# Jamming of a two-site inhibitor on a row of sites

**Lecturer:** Model a step on Al₂O₃ as a row of equivalent Al sites with spacing $a$. A diketone inhibitor binds with one oxygen atom on each of two neighbouring sites. The row starts empty, and every empty pair is filled at the same constant rate $k$. Adsorbed molecules do not move and, for now, do not leave. Different steps are independent.

**Student:** I control pressure and temperature. Where have they gone?

**Lecturer:** Into $k$. An ideal gas of molecular mass $m$ at pressure $p$ and temperature $T$ supplies the Hertz–Knudsen flux, so

$$k=\frac{sAp}{\sqrt{2\pi m k_BT}},$$

where $A$ is the capture area of an empty pair and $s$ the reaction probability per impact. Add the exposure time $t$, the row length $L$ and, for later, a desorption rate $k_d$ per molecule. These five quantities contain two dimensions, time and length, which leaves three groups:

$$\tau=kt,\qquad N=L/a,\qquad \delta=k_d/k .$$

Every site fraction is a function of these. At fixed $s$ and $A$, pressure, temperature and time enter $\tau$ as $pt/\sqrt T$. Begin with $N\to\infty$ and $\delta=0$.

## The infinite row

**Student:** Let $P_1$ be the fraction of empty sites. Each site belongs to two pairs, and a pair is empty with probability $P_1^2$. Then $dP_1/d\tau=-2P_1^2$, so $P_1=1/(1+2\tau)$, which goes to zero. I see no jam.

**Lecturer:** Your product treats neighbours as independent, but they are filled together. Let $P_n$ be the probability that $n$ given consecutive sites are empty, whatever lies beyond them. A molecule can land on any of their $n-1$ inner pairs. It can also straddle either end, which requires $n+1$ empty sites. Hence

$$\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1},\qquad P_n(0)=1 .$$

**Student:** Each equation calls for the next. That never closes.

**Lecturer:** Try $P_n=e^{-(n-1)\tau}P_1$. The derivative of the exponential cancels the inner-pair term, and every equation becomes $dP_1/d\tau=-2e^{-\tau}P_1$. Integration gives the empty-site and empty-pair fractions

$$\boxed{P_1=\exp[-2(1-e^{-\tau})],\qquad P_2=e^{-\tau}P_1 .}$$

As $\tau\to\infty$, no empty pair survives, yet a fraction $e^{-2}$ of the sites, 13.5 percent, stays empty. That is the jam.

Keeping the correlation between neighbours is what produces the jam, as you see when the exact $P_1$ and $P_2$ of the infinite row without desorption are plotted against $\tau$ beside your estimate $1/(1+2\tau)$. Your curve follows $P_1$ at short exposures but then falls on toward zero. The exact $P_1$ levels off at $e^{-2}$ as the empty pairs run out.

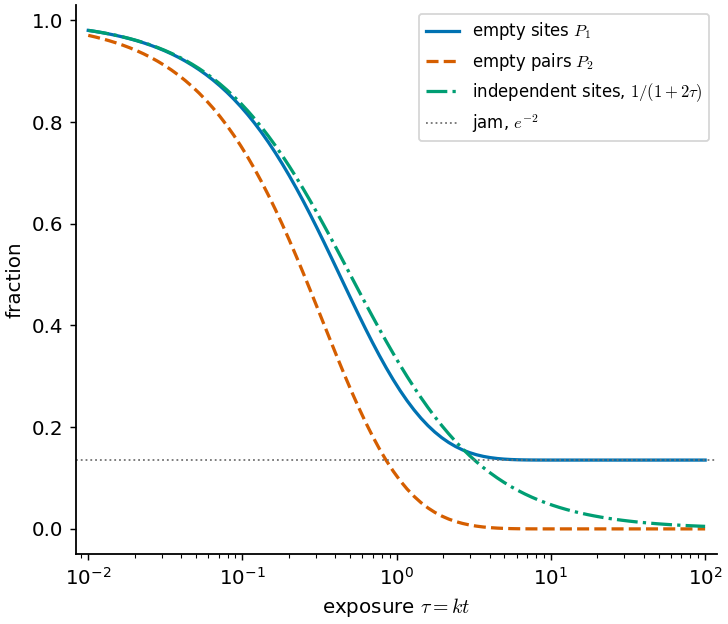

## Short and long exposures

**Student:** At low coverage my argument should still work.

**Lecturer:** It does to first order. For $\tau\ll1$,

$$P_1=1-2\tau+3\tau^2+O(\tau^3),\qquad P_2=1-3\tau+O(\tau^2).$$

There are $\tau$ molecules per site to this order, and each removes three pairs: its own and the two overlapping it. Your $P_1^2\simeq1-4\tau$ removes four, so your second-order term is $4\tau^2$.

For $\tau\gg1$, expand in $e^{-\tau}$:

$$P_1=e^{-2}\left[1+2e^{-\tau}+O(e^{-2\tau})\right],$$

$$P_2=e^{-2-\tau}\left[1+2e^{-\tau}+O(e^{-2\tau})\right].$$

The excess over the jammed value is $2P_2$ to leading order, because each remaining pair will take one molecule and lose two empty sites.

**Student:** And where does short become long?

**Lecturer:** The coverage $1-P_1$ reaches half its final value when $P_1=(1+e^{-2})/2$, that is, at

$$\tau_h=-\ln\left[1+\tfrac12\ln\frac{1+e^{-2}}{2}\right],$$

which is 0.333. A second crossover concerns the kind of vacancy. By inclusion and exclusion, the probability that a site is empty with both neighbours filled is

$$P_1-2P_2+P_3=P_1(1-e^{-\tau})^2 .$$

Half of the empty sites are therefore isolated at $\tau_i=-\ln(1-1/\sqrt2)$, which is 1.23.

**Student:** Then why dose beyond that, if the holes stay?

**Lecturer:** Suppose the film precursor can react wherever it finds the empty sites it needs. If it needs one, no inhibitor dose brings the available fraction below $e^{-2}$. If it needs an adjacent pair, the available fraction is $P_2$, and you can set it to any small target $\varepsilon$. With $u=e^{-\tau}$, the condition $P_2=\varepsilon$ reads $2u\,e^{2u}=2e^2\varepsilon$. Thus $2u=W(2e^2\varepsilon)$, where $W$ is the principal branch of the Lambert function, defined by $We^W=x$. Since $\ln\varepsilon=-\tau-2+2u$ and $W(x)=x+O(x^2)$,

$$\tau_\varepsilon=\ln\frac1\varepsilon-2+W(2e^2\varepsilon)=\ln\frac1\varepsilon-2+2e^2\varepsilon+O(\varepsilon^2).$$

For small $\varepsilon$, each further factor of ten costs an extra time $(\ln10)/k$.

## Short and long rows

**Student:** Suppose kinks cut the step into pieces. A piece with two sites fills completely, so your $e^{-2}$ fails there.

**Lecturer:** Take a row of $N$ sites whose ends cannot be bridged, and let $E_N$ be the mean number of sites left empty at jamming, with $E_0=0$ and $E_1=1$. The first molecule picks one of $N-1$ pairs with equal probability and leaves independent rows of $j$ and $N-2-j$ sites. For $N\ge2$,

$$(N-1)E_N=2\sum_{j=0}^{N-2}E_j .$$

So $E_2=0$, $E_3=1$ and $E_4=2/3$. For the generating function $G(z)=\sum_N E_Nz^N$, the recursion becomes $zG'-G=2z^2G/(1-z)$. The solution that starts as $z$ is $G=ze^{-2z}/(1-z)^2$, with coefficients

$$E_N=\sum_{r=0}^{N-1}(N-r)\frac{(-2)^r}{r!}.$$

Extending the sum to infinity gives

$$E_N=(N+2)e^{-2}+R_N,\qquad R_N=\sum_{r>N}(r-N)\frac{(-2)^r}{r!}.$$

For $N\ge2$ the terms of $R_N$ alternate in sign and do not grow, so $|R_N|\le2^{N+1}/(N+1)!$. From $N=4$ onward this bound lies below the end term $2e^{-2}$. Long rows thus have the empty fraction

$$\frac{E_N}{N}\simeq e^{-2}\left(1+\frac2N\right).$$

Each end adds $e^{-2}$ of a vacancy, and the limit $N\to\infty$ recovers the jam by a second route.

## Weak and strong desorption

**Student:** I still distrust irreversibility. If molecules leave and return, the vacancies can meet and be filled.

**Lecturer:** Then take $\delta>0$ and wait for equilibrium. Detailed balance gives a configuration of $j$ molecules the weight $\delta^{-j}$. The last site of a row is either empty or part of a molecule, so the partition sum obeys $Z_N=Z_{N-1}+Z_{N-2}/\delta$. It grows as $\lambda^N$, with $\lambda=(1+\sqrt{1+4/\delta})/2$. The infinite row holds $-\delta\,d\ln\lambda/d\delta$ molecules per site, each covering two sites, whence

$$P_1^{\rm eq}=\sqrt{\frac{\delta}{4+\delta}},\qquad P_2^{\rm eq}=\frac\delta2\left(1-P_1^{\rm eq}\right).$$

The second relation equates the adsorption and desorption rates per site. The limits of the first are

$$P_1^{\rm eq}\simeq\frac{\sqrt\delta}{2}\left(1-\frac\delta8\right)\quad(\delta\ll1),\qquad P_1^{\rm eq}\simeq1-\frac2\delta\quad(\delta\gg1).$$

Equilibrium leaves fewer empty sites than the jam when $\delta$ is below $\delta_c=4/(e^4-1)$, which is 0.0746.

**Student:** So $\delta\to0$ gives zero, and you promised $e^{-2}$.

**Lecturer:** The limits do not commute. Taking $\delta\to0$ before $\tau\to\infty$ gives $e^{-2}$, and the opposite order gives zero. An adsorbed molecule leaves within a time $t$ with probability $1-e^{-k_dt}<\delta\tau$. The jam therefore appears as a plateau in the window $1\ll\tau\ll1/\delta$.

## Numbers for the stepped surface

**Student:** Does that window exist for a usable dose?

**Lecturer:** Take a diketone of mass 100 amu at 10 Pa and 450 K. Assume one site per corundum lattice constant, so that $a$ is 4.7589 Å (compiled value, Lallet 2009). Assume also $A=a^2$, a reaction probability of 0.0001 and a step separation $w$ of 10 nm. The results belong to this model.

The rate $k$ is 2.81 s⁻¹. With a target $\varepsilon$ of 0.0001, the infinite irreversible row gives:

| Stage | $\tau$ | $t$ (s) | $P_1$ | $P_2$ |
|---|---|---|---|---|
| Half the final coverage | 0.333 | 0.118 | 0.568 | 0.407 |
| Half the vacancies isolated | 1.23 | 0.437 | 0.243 | 0.0712 |
| Pair target reached | 7.21 | 2.56 | 0.136 | 1.00 × 10⁻⁴ |

The jam leaves $e^{-2}/(aw)$ empty step sites per unit area, or 2.84 × 10¹² cm⁻². For an assumed kink-free length of 20 sites, or 9.52 nm, the jammed empty fraction rises from 13.5 to 14.9 percent.

An assumed desorption rate of 1 × 10⁻⁵ s⁻¹ makes $\delta$ equal to 3.56 × 10⁻⁶. The probability that a given molecule leaves during the dose in the last row is below 2.56 × 10⁻⁵, so that dose lies inside the window. Equilibrium would leave 0.0943 percent of the sites empty and a pair fraction of 1.78 × 10⁻⁶, which is below the target.

After 2.56 s, then, a precursor that needs a pair finds $\varepsilon/(aw)$, or 2.10 × 10⁹ cm⁻², places to react on the steps. One that needs a single site finds $P_1/P_2=e^{\tau_\varepsilon}$, or 1360, times as many.